# Roothaan coupling coefficients for atomic $p^n$ terms

## 1. Premises and conventions

Atomic units are used in the formulas, and angular momenta are in units of $\hbar$.

- The state is one configuration: closed shells $k$, each completely filled, and an open shell $p^n$ with $1\le n\le 6$, coupled to a term $^{2S+1}L$. All orbitals are orthonormal.
- The open orbitals share one real radial function: $p_\mu=R(r)\sqrt{3/4\pi}\,u_\mu$, with $\mu=x,y,z$ and $\mathbf u=\mathbf r/r$.
- The Hamiltonian is nonrelativistic and spin-free.
- Charge-density notation: $(\mu\nu|\rho\sigma)=\iint p_\mu p_\nu(1)\,r_{12}^{-1}\,p_\rho p_\sigma(2)$. Then $J_{\mu\nu}=(\mu\mu|\nu\nu)$ and $K_{\mu\nu}=(\mu\nu|\mu\nu)$.
- Slater integrals: $F^\lambda=\iint R^2(r_1)R^2(r_2)\,\dfrac{r_<^\lambda}{r_>^{\lambda+1}}\,r_1^2r_2^2\,dr_1dr_2$, with $F_0=F^0$ and $F_2=F^2/25$.

The open shell has fractional occupation $f=n/6$. Roothaan's energy form is

$$E=2\sum_k h_k+\sum_{kk'}(2J_{kk'}-K_{kk'})+2f\sum_\mu h_\mu+2f\sum_{k\mu}(2J_{k\mu}-K_{k\mu})+f^2\sum_{\mu\nu}(2aJ_{\mu\nu}-bK_{\mu\nu}).$$

The last sum runs over all nine pairs, including $\mu=\nu$. The task is to find $a,b$ for each term.

**The other open-shell terms.** The filled shells act on an open electron through the one-electron operator $\sum_k(2\hat J_k-\hat K_k)$. It is rotationally invariant, so within the $p$ shell it is a number $w=\frac13\sum_{k\mu}(2J_{k\mu}-K_{k\mu})$. The $n$ open electrons contribute $nw=2f\sum_{k\mu}(2J_{k\mu}-K_{k\mu})$, because $n/3=2f$. The same argument gives $2f\sum_\mu h_\mu$. The term therefore enters through the open-open energy alone.

## 2. Integrals within the $p$ shell

Expand $1/r_{12}=\sum_\lambda (r_<^\lambda/r_>^{\lambda+1})P_\lambda(\mathbf u\cdot\mathbf u')$. Split the angular density into its $\lambda=0$ and $\lambda=2$ parts:

$$u_\mu u_\nu=\tfrac13\delta_{\mu\nu}+q_{\mu\nu},\qquad q_{\mu\nu}=u_\mu u_\nu-\tfrac13\delta_{\mu\nu}.$$

By the addition theorem, integrating $P_\lambda(\mathbf u\cdot\mathbf u')$ against a harmonic of degree $\lambda$ multiplies it by $4\pi/(2\lambda+1)$; other degrees give zero. Hence

$$(\mu\nu|\rho\sigma)=F^0\delta_{\mu\nu}\delta_{\rho\sigma}+\tfrac95F^2\,\langle q_{\mu\nu}q_{\rho\sigma}\rangle,$$

where $\langle\cdot\rangle$ is the average over the sphere. The prefactor is $(3/4\pi)^2(4\pi)(4\pi/5)=9/5$.

Isotropy and full index symmetry give $\langle u_\mu u_\nu u_\rho u_\sigma\rangle=C(\delta_{\mu\nu}\delta_{\rho\sigma}+\delta_{\mu\rho}\delta_{\nu\sigma}+\delta_{\mu\sigma}\delta_{\nu\rho})$. Contracting both index pairs gives $1=C(9+3+3)$, so $C=1/15$. Subtracting $\frac19\delta_{\mu\nu}\delta_{\rho\sigma}$ and inserting $F^2=25F_2$:

$$(\mu\nu|\rho\sigma)=F_0\,\delta_{\mu\nu}\delta_{\rho\sigma}+F_2\left[3\delta_{\mu\rho}\delta_{\nu\sigma}+3\delta_{\mu\sigma}\delta_{\nu\rho}-2\delta_{\mu\nu}\delta_{\rho\sigma}\right].\tag{1}$$

For $\mu\ne\nu$ this yields

$$J_{\mu\mu}=K_{\mu\mu}=F_0+4F_2,\qquad J_{\mu\nu}=F_0-2F_2,\qquad K_{\mu\nu}=3F_2.$$

With three diagonal and six off-diagonal pairs,

$$\sum_{\mu\nu}J_{\mu\nu}=9F_0,\qquad \sum_{\mu\nu}K_{\mu\nu}=3F_0+30F_2.\tag{2}$$

## 3. Repulsion energy of a term

Since $\langle p_\mu p_\rho|r_{12}^{-1}|p_\nu p_\sigma\rangle=(\mu\nu|\rho\sigma)$, equation (1) is an operator on two-electron orbital space. Define

- exchange $\mathcal P$, with elements $\delta_{\mu\sigma}\delta_{\nu\rho}$;
- trace operator $\mathcal T$, with elements $\delta_{\mu\rho}\delta_{\nu\sigma}$.

Then, within the $p$ shell,

$$r_{12}^{-1}\to F_0+F_2(3\mathcal T+3\mathcal P-2).$$

**Remove $\mathcal T$.** In the Cartesian basis $(l_\alpha)_{\mu\nu}=-i\epsilon_{\alpha\mu\nu}$. Therefore

$$\sum_\alpha(l_\alpha)_{\mu\nu}(l_\alpha)_{\rho\sigma}=-(\delta_{\mu\rho}\delta_{\nu\sigma}-\delta_{\mu\sigma}\delta_{\nu\rho}),$$

that is, $\mathbf l_1\cdot\mathbf l_2=\mathcal P-\mathcal T$. The bracket becomes $6\mathcal P-3\,\mathbf l_1\cdot\mathbf l_2-2$.

**Remove $\mathcal P$.** On an antisymmetric state the product of orbital and spin exchange is $-1$, so $\mathcal P=-\mathcal P_{\rm spin}$. The spin exchange is $\mathcal P_{\rm spin}=\frac12+2\,\mathbf s_1\cdot\mathbf s_2$: it equals $1$ on the triplet, where $\mathbf s_1\cdot\mathbf s_2=\frac14$, and $-1$ on the singlet, where $\mathbf s_1\cdot\mathbf s_2=-\frac34$. Thus

$$r_{12}^{-1}\to F_0+F_2\left(-5-3\,\mathbf l_1\cdot\mathbf l_2-12\,\mathbf s_1\cdot\mathbf s_2\right).\tag{3}$$

**Sum over pairs.** An $n$-electron state is antisymmetric in each pair, so (3) holds for each pair. From $\mathbf L^2=\sum_i\mathbf l_i^2+2\sum_{i<j}\mathbf l_i\cdot\mathbf l_j$ with $\mathbf l_i^2=2$, and likewise for spin with $\mathbf s_i^2=\frac34$,

$$\sum_{i<j}\mathbf l_i\cdot\mathbf l_j=\tfrac12[L(L+1)-2n],\qquad \sum_{i<j}\mathbf s_i\cdot\mathbf s_j=\tfrac12[S(S+1)-\tfrac34n].$$

There are $n(n-1)/2$ pairs. Collecting terms,

$$E_{oo}=\frac{n(n-1)}2F_0+c\,F_2,\qquad c=\frac{5n(4-n)}2-\frac32L(L+1)-6S(S+1).\tag{4}$$

## 4. Solving for $a$ and $b$

Insert (2) into the open-open part of the functional and equate it to (4):

$$\frac{n^2}{36}\left[18aF_0-b(3F_0+30F_2)\right]=\frac{n(n-1)}2F_0+cF_2.$$

This must hold for every $R$. The coefficients of $F_0$ and $F_2$ must then match separately, provided $F^2/F^0$ is not the same number for all $R$. It is not: $r_<^2/r_>^3=(r_</r_>)^2/r_>$ makes $F^2/F^0<1$ for every normalisable $R$, while the ratio tends to $1$ when the radial density is concentrated in an ever thinner shell of fixed nonzero radius. Matching gives

$$6a-b=\frac{6(n-1)}n,\qquad -\frac{5n^2}6\,b=c,$$

and hence

$$\boxed{\;b=-\frac{6c}{5n^2},\qquad a=\frac{n-1}n+\frac b6\;}\tag{5}$$

**Allowed terms.**

- $p^2$: symmetric orbital products have $L=0,2$ and need $S=0$; antisymmetric ones have $L=1$ and need $S=1$.
- $p^3$, $M_S=\frac32$: there is one determinant, so the quartet is $^4S$.
- $p^3$, $M_S=\frac12$: the two spin-up electrons have $L=1$ and the spin-down electron has $l=1$, giving $L=0,1,2$. The $L=0$ state belongs to $^4S$, which leaves $^2P$ and $^2D$.
- $p^4,p^5$: a filled shell has $L=S=0$, so $p^{6-n}$ has the same terms as $p^n$.

Equations (4) and (5) give:

| Shell | Term | $c$ | $a$ | $b$ |
|---|---|---|---|---|
| $p^1$ | $^2P$ | $0$ | $0$ | $0$ |
| $p^2$ | $^3P$ | $-5$ | $3/4$ | $3/2$ |
| $p^2$ | $^1D$ | $1$ | $9/20$ | $-3/10$ |
| $p^2$ | $^1S$ | $10$ | $0$ | $-3$ |
| $p^3$ | $^4S$ | $-15$ | $1$ | $2$ |
| $p^3$ | $^2D$ | $-6$ | $4/5$ | $4/5$ |
| $p^3$ | $^2P$ | $0$ | $2/3$ | $0$ |
| $p^4$ | $^3P$ | $-15$ | $15/16$ | $9/8$ |
| $p^4$ | $^1D$ | $-9$ | $69/80$ | $27/40$ |
| $p^4$ | $^1S$ | $0$ | $3/4$ | $0$ |
| $p^5$ | $^2P$ | $-20$ | $24/25$ | $24/25$ |

For $p^6$, $L=S=0$ gives $c=-30$ and $a=b=1$: with $f=1$ the functional reduces to the closed-shell form.

With these coefficients the functional equals the term energy for every set of radial functions obeying the premises. Its stationary points under radial variation are therefore those of the term energy.

## 5. Determinant check for $p^3$

Reflections in the coordinate planes separate the $M_S=\frac12$ determinants into blocks. A bar marks spin down.

**Each orbital occupied once:** $|xy\bar z|$, $|x\bar yz|$, $|\bar xyz|$. Each diagonal element is $3J_{xy}-K_{xy}$, since one pair is parallel. Each off-diagonal element is $-K_{xy}$. The eigenvalues are

$$3J_{xy}-3K_{xy}=3F_0-15F_2\ (^4S),\qquad 3J_{xy}=3F_0-6F_2\ (^2D,\text{ twice}).$$

**One doubly occupied orbital:** $|x\bar xz|$, $|y\bar yz|$. The diagonal element is $J_{xx}+2J_{xz}-K_{xz}=3F_0-3F_2$, and the off-diagonal element is $K_{xy}=3F_2$. The eigenvalues are $3F_0-6F_2$ ($^2D$) and $3F_0$ ($^2P$). All three energies agree with (4).

## 6. Numerical illustration: N atom, $1s^22s^22p^3$

Model: all three terms use the same radial function $R\propto r\,e^{-\zeta r}$, with an assumed exponent $\zeta=$ 1.9 $a_0^{-1}$. The energies below belong to this model.

**Slater integrals.** With $x=\zeta r$ the normalised radial density is $D(x)=2^5x^4e^{-2x}/4!$. The two orderings of the radii contribute equally, so

$$F^\lambda=2\zeta\int_0^\infty\!dx\,\frac{D(x)}{x^{\lambda+1}}\int_0^x\!dy\,y^\lambda D(y).$$

Set $y=xt$ and integrate over $x$ using $\int_0^\infty x^8e^{-2x(1+t)}dx=8!/[2(1+t)]^9$. Then set $v=t/(1+t)$:

$$F^\lambda=\frac{4\cdot8!}{(4!)^2}\,\zeta\int_0^1\frac{t^{4+\lambda}}{(1+t)^9}\,dt=\frac{4\cdot8!}{(4!)^2}\,\zeta\int_0^{1/2}v^{4+\lambda}(1-v)^{3-\lambda}\,dv.$$

The polynomial integrals give $F^0/\zeta=$ 0.36328 and $F^2/\zeta=$ 0.17578 in atomic units. Hence

- $F_0=$ 18.78 eV and $F_2=F^2/25=$ 0.3635 eV;
- $\sum J=9F_0=$ 169.04 eV;
- $\sum K=3F_0+30F_2=$ 67.253 eV.

**Term energies.** Here $f=\frac12$, so $E_{oo}=\frac14(2a\sum J-b\sum K)$:

| Term | $(a,b)$ | $E_{oo}$ / eV |
|---|---|---|
| $^4S$ | $(1,2)$ | 50.894 |
| $^2D$ | $(4/5,4/5)$ | 54.166 |
| $^2P$ | $(2/3,0)$ | 56.347 |

The remaining energy contributions are the same for the three terms, because the orbitals are the same. The term separations are therefore

$$E(^2D)-E(^4S)=9F_2,\qquad E(^2P)-E(^2D)=6F_2,$$

which are 3.272 eV and 2.181 eV in this model. Their ratio is $2:3$ when the upper separation is divided by the lower, independently of the assumed $\zeta$.

The repulsion energy $E_{oo}$ of the three $p^3$ terms, in units of $F^0$, is plotted from equation (4) against the ratio $F^2/F^0$. The terms coincide at $F^2=0$ and separate linearly: $^2P$ stays level, while $^2D$ and, more steeply, $^4S$ fall. The vertical line marks the ratio 0.484 of the present model, which is the same for every $\zeta$.

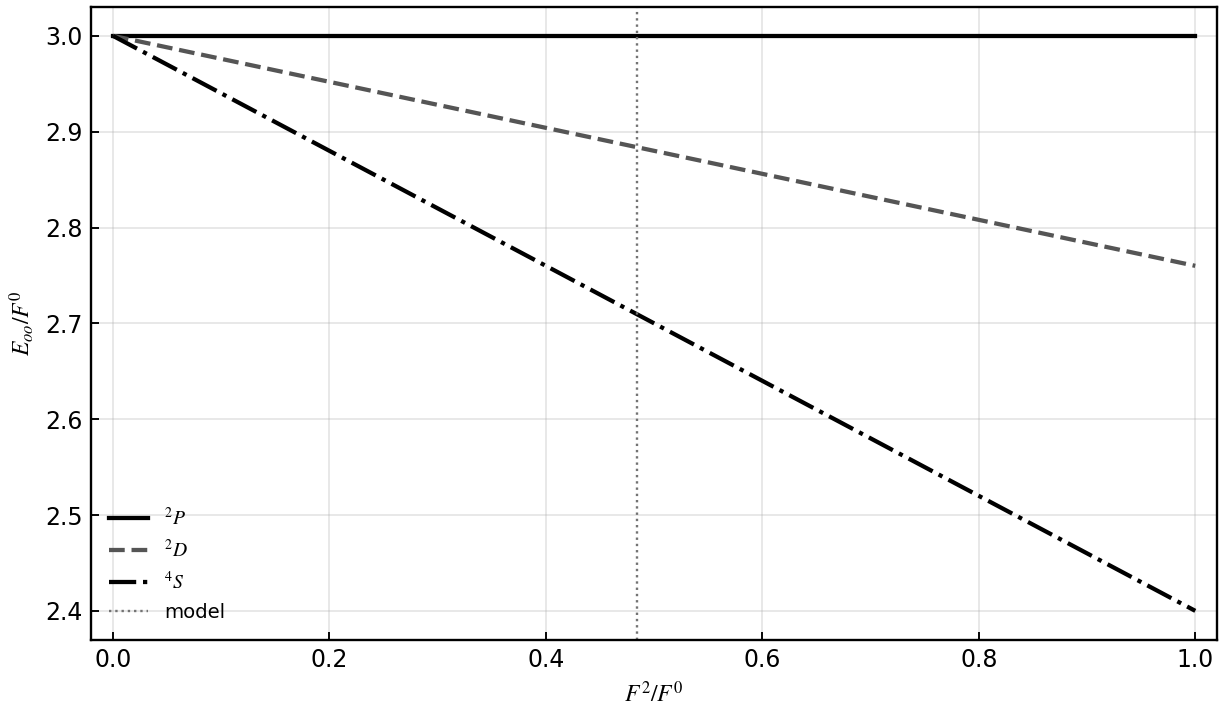

